SOLUTION KEY: COMPOSITION DRIFT OF AN EVAPORATING NICKEL–CHROMIUM LAYER

QUESTION

A nickel–chromium melt is cast as a uniform source layer of thickness L₀ = 1 mm for depositing thin resistors. The layer solidifies and is then held at T = 1600 K, where it evaporates freely from its front face. The rear face is sealed. The initial atomic fraction of chromium is x₀ = 0.2. Find the mean chromium fraction of the layer when a fraction φ = 0.5 of its atoms remains.

Conventions and model data

A is chromium and B is nickel. N_A and N_B are the numbers of atoms in the layer, and x is the atomic fraction of A. Both elements leave as single atoms, none return, and temperature and face area stay constant. The layer remains a single solid solution.

The Hertz–Knudsen law gives the fluxes in terms of the surface fraction x_s:

J_A = K_A x_s,  J_B = K_B (1 − x_s),
K_i = α_i γ_i p_i / √(2π m_i k T).

Here α_i is the evaporation coefficient, γ_i the constant activity coefficient, p_i the vapour pressure of the pure component in the reference state of γ_i, m_i the atomic mass and k the Boltzmann constant.

The masses are m_A = 51.996 amu and m_B = 58.693 amu. The following values are assumed, so the numerical results belong to the model alloy:

α_A = 1, α_B = 1, γ_A = 1, γ_B = 1
p_A = 0.5 Pa, p_B = 0.1 Pa
volume per atom, equal for A and B: Ω = 0.011 nm³
constant interdiffusion coefficient: D = 10⁻¹³ m²/s

The ratio of the rate constants is

r = K_A/K_B = (α_A γ_A p_A/√m_A) / (α_B γ_B p_B/√m_B) = 5.31.

1. WRONG ATTEMPT (the method and the answer in this section are false)

(1) The face, of area S, loses atoms at the rates
dN_A/dt = −S K_A x_s,  dN_B/dt = −S K_B (1 − x_s).

(2) The surface has the mean composition of the layer:
x_s = N_A/(N_A + N_B).

(3) Dividing the two rates gives
dN_A/dN_B = r N_A/N_B.

(4) Integrating from the initial numbers N_A0 and N_B0 gives
N_A/N_A0 = (N_B/N_B0)^r.

(5) With y = N_B/N_B0, the remaining atoms satisfy
x₀ y^r + (1 − x₀) y = φ.
The root is y = 0.607.

(6) The mean chromium fraction is x₀ y^r/φ = 0.0283, or 2.8 %.

Wrong answer: 2.8 % chromium.

2. THE SYMPTOM

Measure the depth z from the receding face into the solid. In this frame the solid moves towards the face at speed v = Ω(J_A + J_B). Chromium reaches the face by this motion and by diffusion, so the balance at z = 0 is

v x_s + D (dx/dz) = Ω J_A.

At the start the attempt sets x_s = x₀. The balance then demands the slope

dx/dz = Ω (K_A − K_B) x₀ (1 − x₀)/D = 65.3 per mm.

A uniform layer has zero slope. If the demanded slope extended across the whole layer, x would rise by 65.3. Two atomic fractions can differ by at most 1, so diffusion cannot keep this layer uniform while it supplies the assumed surface flux.

3. THE FAULTY LINE

Line (2) is at fault. It replaces the surface fraction by the mean fraction, which requires the layer to be well mixed. In a stirred melt of uniform composition with constant K_A and K_B, line (2) holds and line (4) follows. In the solid layer, x_s has to be found from the diffusion balance.

4. MENDED DERIVATION

Step 1: steady surface composition.

The model takes the profile near the face as steady by the time the fraction φ remains, with the interior still at x₀. In a steady profile the chromium flux towards the face is the same at every depth:

v x + D (dx/dz) = Ω J_A.

Deep in the layer x = x₀ and dx/dz = 0, hence Ω J_A = v x₀. Since v = Ω(J_A + J_B), it follows that Ω J_B = v(1 − x₀). The vapour therefore leaves with the composition of the interior:

J_A/J_B = x₀/(1 − x₀).

The Hertz–Knudsen law gives the same ratio as r x_s/(1 − x_s). Equating the two and solving for x_s gives

x_s = x₀ / [x₀ + r(1 − x₀)] = 0.0449.

The face is depleted in chromium until the larger rate constant of chromium is compensated.

Step 2: recession speed and depth of the depleted zone.

Inserting x_s into v = Ω[K_A x_s + K_B(1 − x_s)] gives

v = Ω K_A K_B / [K_A(1 − x₀) + K_B x₀] = 11.3 nm/s.

The flux equation becomes D (dx/dz) = v(x₀ − x). Its solution with x = x_s at z = 0 is

x(z) = x₀ − (x₀ − x_s) exp(−z/δ),
δ = D/v = 8.86 µm.

Step 3: check of the sealed rear face.

Equal atomic volumes make the remaining thickness L = φL₀ = 0.500 mm. The sealed rear face requires zero slope at z = L. The profile has a slope there that is exp(−L/δ) = 3.0 × 10⁻²⁵ times the slope at the front, so the rear condition is met to this fraction. The thickness removed is 56.5 times δ.

Step 4: mean composition.

Averaging the profile over the remaining thickness gives

x̄ = (1/L) ∫₀ᴸ x(z) dz
  = x₀ − (x₀ − x_s)(δ/L)[1 − exp(−L/δ)]
  = 0.1973.

Correct answer for the model: 19.7 % chromium.

Step 5: the law that replaces line (4).

The atom numbers follow from x̄:

N_A/N_A0 = φ x̄/x₀,
N_B/N_B0 = φ (1 − x̄)/(1 − x₀).

As δ/L → 0, x̄ → x₀ and both ratios tend to φ. In this limit

N_A/N_A0 = N_B/N_B0.

The exponent r of the well-mixed law is replaced by 1. The difference in volatility appears in the surface composition, while the mean composition stays at x₀.

5. SIZE OF THE ERROR

Mean chromium fraction of the remaining layer:
  wrong attempt: 2.8 %
  mended result: 19.7 %

The attempt is too low by 16.9 percentage points. The mended fraction is 6.97 times the wrong one.

The plot below shows both mean chromium fractions against the remaining fraction φ, for x₀ = 0.2, L₀ = 1 mm, T = 1600 K and the assumed model data. As evaporation proceeds, from right to left, the well-mixed law drives the chromium fraction towards zero. The mended result stays close to x₀ and dips only slightly at small φ, where the depleted zone takes up a larger share of the remaining layer.

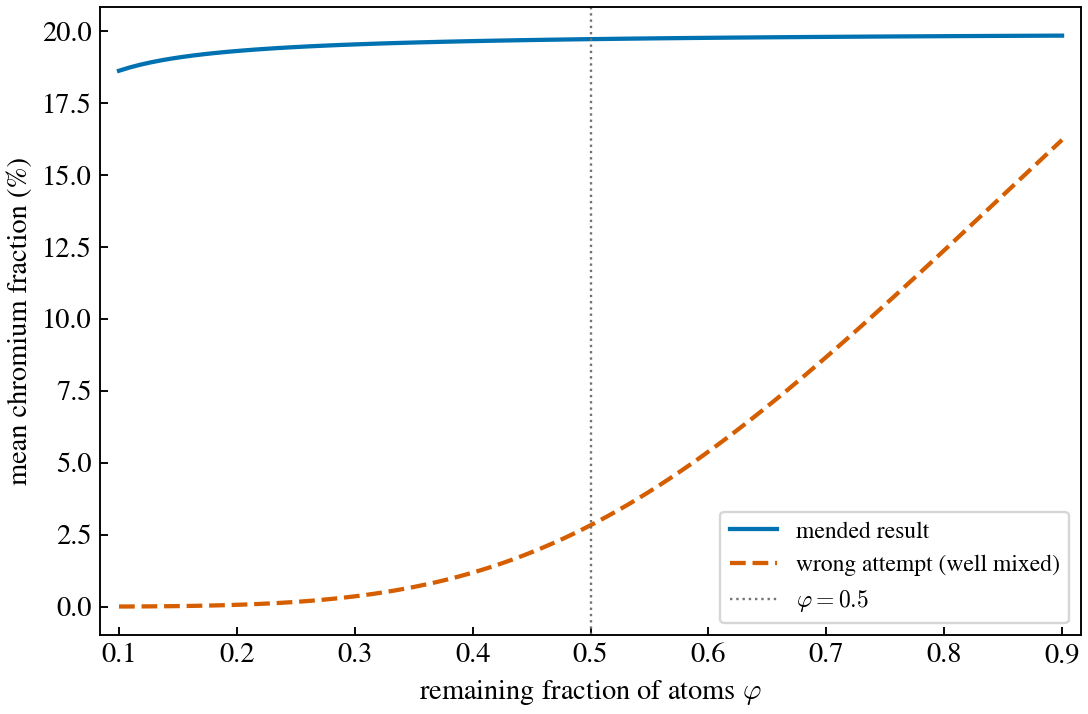

The error also enters the prediction for the resistor material. The chromium fraction of all atoms evaporated so far follows from the atom balance:

x_evap = (x₀ − φ x_final)/(1 − φ),

where x_final is the mean fraction in the remaining layer.

  wrong attempt: 37.2 %
  mended result: 20.3 %

If both elements are collected with equal probability, these are also the mean chromium fractions of the deposit. The well-mixed law then overstates the chromium content of the deposit by 16.9 percentage points.